**Comment 1: the statement and its premises.** A uniform body has the cross-section $\Omega$, a bounded connected domain with piecewise smooth boundary and area $A$. A gate wraps it completely, and the insulator has zero thickness, so the body surface sits at the gate's potential up to a constant. The scale length $\lambda$ is the longest decay length of the drain's influence along the wire. Then

$$\lambda\le\frac{1}{j_{0,1}}\sqrt{\frac{A}{\pi}},$$

with equality only for the disc. Here $j_{0,1}=$ 2.405 is the first zero of the Bessel function $J_0$. "Weakest control" means largest $\lambda$: at equal area, the round wire lets the drain's influence reach farthest.

**Comment 2: why $\lambda$ depends on the cross-section alone.** Let $u$ be the difference between the potentials at two drain voltages, with gate and source voltages unchanged and the same charge density in both states. Subtracting the two Poisson equations removes the charge, and the uniform permittivity of the body cancels:

$$\nabla^2u=0,\qquad u=0\ \text{on the gated surface}.$$

Measure $s$ from the drain end into the body and take the body as semi-infinite, with $u\to0$ far away. Let $\psi_n$ and $\mu_n$ solve $-\nabla_\perp^2\psi_n=\mu_n\psi_n$ in $\Omega$ with $\psi_n=0$ on its boundary. Then

$$u=\sum_n c_n\,\psi_n(x,y)\,e^{-\sqrt{\mu_n}\,s},\qquad \lambda=\frac{1}{\sqrt{\mu_1}}.$$

The lowest mode $\psi_1$ has one sign. If $u$ on the end plane also has one sign and isn't identically zero, then $c_1\ne0$, and this slowest term is present.

**Comment 3: where the isoperimetric inequality enters.** The claim is a lower bound on

$$\mu_1=\min_f\frac{\int_\Omega|\nabla f|^2\,dA}{\int_\Omega f^2\,dA},\qquad f=0\ \text{on the boundary}.$$

Take the minimiser $f=\psi_1>0$, with maximum $M$. Let $a(t)$ be the area where $f>t$, and $P(t)$ the perimeter of that region. For almost every $t$ the level curve is smooth, and

$$-a'(t)=\oint_{f=t}\frac{dl}{|\nabla f|},\qquad \int_\Omega|\nabla f|^2\,dA=\int_0^M dt\oint_{f=t}|\nabla f|\,dl .$$

The Cauchy–Schwarz inequality gives $P^2\le(-a')\oint|\nabla f|\,dl$. The isoperimetric inequality gives $P^2\ge4\pi a$. Together,

$$\int_\Omega|\nabla f|^2\,dA\ \ge\ \int_0^M\frac{4\pi a(t)}{-a'(t)}\,dt .$$

Now build a radially decreasing function $f^*$ on the disc of area $A$ with the same $a(t)$. The magnitude of its gradient is constant along each level circle and its level regions are discs, so both inequalities become equalities. Its denominator is unchanged, since $\int f^2\,dA=\int_0^M2t\,a(t)\,dt$. Hence $f^*$ has a quotient no larger than $\mu_1(\Omega)$. It is also a trial function for the disc, so its quotient is at least $\mu_1(\text{disc})$. Therefore $\mu_1(\Omega)\ge\mu_1(\text{disc})$.

**Comment 4: why equality singles out the disc.** Equality requires $P^2=4\pi a$ for almost every $t$, so those regions $f>t$ are discs. As $t\to0$ they grow and fill $\Omega$. A growing family of nested discs with bounded area has a disc as its union, so $\Omega$ is a disc.

**Comment 5: the two constants.** On a disc of radius $\rho_0$, the lowest mode is $J_0(j_{0,1}r/\rho_0)$, with $\mu_1=j_{0,1}^2/\rho_0^2$. Setting $\rho_0=\sqrt{A/\pi}$ gives the bound. On a square of side $w$, with one corner at the origin, the lowest mode is $\sin(\pi x/w)\sin(\pi y/w)$, so

$$\mu_1=\frac{2\pi^2}{w^2},\qquad \lambda_\square=\frac{1}{\pi}\sqrt{\frac{A}{2}},\qquad \frac{\lambda_\square}{\lambda_\circ}=\frac{j_{0,1}}{\sqrt{2\pi}}.$$

At equal area the ratio is 0.9594: the square has the shorter scale length.

How far below the bound does the scale length fall when the square is stretched into a rectangle of the same area? The plot shows $\lambda/\lambda_\circ=j_{0,1}/\sqrt{\pi(p+1/p)}$ for side ratio $p$, which follows from the product of sines with a separate side length in each direction. The square at $p=1$ comes closest to the disc's line, and the ratio falls steadily to 0.595 at $p=5$.

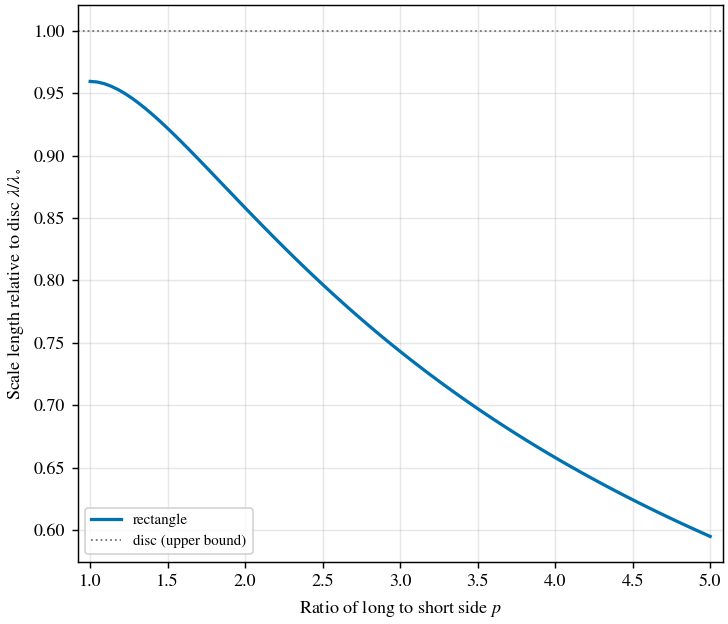

**Comment 6: the bound read backwards.** Solving for the area gives

$$A\ge\pi j_{0,1}^2\lambda^2 .$$

A decay length thus sets a least area without knowledge of the shape. The following exercise uses this.

*Problem.* A square silicon wire of unknown area meets the premises above. The drain voltage is raised, and a potential calculation gives $u$ on the wire's axis. The end-plane profile is taken to be the lowest mode with unknown axis value $B$. These readings are made for the exercise and rounded to 0.01 mV:

| Reading | $s$ (nm) | $u$ (mV) |
|---|---|---|
| 1 | 2 | 18.19 |
| 2 | 3 | 8.68 |
| 3 | 4 | 4.14 |
| 4 | 5 | 1.97 |

Find $\lambda$, $B$ and $A$, with the errors that rounding allows. What remains known about $A$ if the shape is withheld?

*Solution.* The chosen end-plane profile leaves one mode, so $\ln u=\ln B-ks$ with $k=1/\lambda$. Let $d$ be the spacing of the readings and $\bar s$ their mean distance. The offsets from $\bar s$ are $-3d/2,\,-d/2,\,d/2,\,3d/2$, and their squares sum to $5d^2$. The unweighted least-squares line through the four logarithms has

$$k=\frac{3\ln(u_1/u_4)+\ln(u_2/u_3)}{10\,d},\qquad B=(u_1u_2u_3u_4)^{1/4}\,e^{k\bar s}.$$

The results are $\lambda=$ 1.350 nm and $B=$ 80.10 mV. For the square, $A=2\pi^2\lambda^2=$ 35.96 nm².

**Comment 7: how rounding carries through.** Each reading may be off by at most $\delta=$ 0.005 mV, half a rounding step. To first order, $\ln u_i$ shifts by $\delta u_i/u_i$. The largest shift of $k$ arises when the first two errors have one sign and the last two the other:

$$\Delta k=\frac{\delta}{10\,d}\left(\frac{3}{u_1}+\frac{1}{u_2}+\frac{1}{u_3}+\frac{3}{u_4}\right).$$

Since $\lambda=1/k$ and $A\propto k^{-2}$,

$$\frac{\Delta\lambda}{\lambda}=\frac{\Delta k}{k},\qquad \frac{\Delta A}{A}=\frac{2\,\Delta k}{k}.$$

This gives $\Delta\lambda=$ 0.0019 nm and $\Delta A=$ 0.099 nm². The last reading contributes the largest term to $\Delta k$: it shares the largest coefficient with the first reading and has the smallest $u$.

The amplitude depends on the readings both through their mean logarithm and through $k$. Write $\ln B=\sum_i b_i\ln u_i$, where

$$b_i=\frac14+\frac{\bar s}{d}\,w_i,\qquad (w_1,w_2,w_3,w_4)=\frac{1}{10}(3,\,1,\,-1,\,-3).$$

Then $\Delta B=B\,\delta\sum_i|b_i|/u_i=$ 0.23 mV. The same $w_i$ appear in both results, so errors in $k$ and $B$ are linked and the two ranges aren't independent.

**Comment 8: what the readings do and don't determine.** They determine $k$ and $B$. The area needs the shape as a further premise, because a disc scaled to the same $\mu_1$ yields the same axis series when its end plane carries its own lowest mode with axis value $B$. With the shape withheld, the fitted $\lambda$ gives

$$A\ge\pi j_{0,1}^2\lambda^2=\ \text{33.10}\ \text{nm}^2 .$$

Rounding changes this least area by at most 0.091 nm² to first order. Treating the square as round would turn the inequality into an equality and underestimate its area by the factor $j_{0,1}^2/(2\pi)=$ 0.920.

**Comment 9: the check.** The readings were generated with $A=$ 36 nm² and $B=$ 80 mV, then rounded. Both values lie within the inferred ranges, and the area exceeds the shape-free minimum.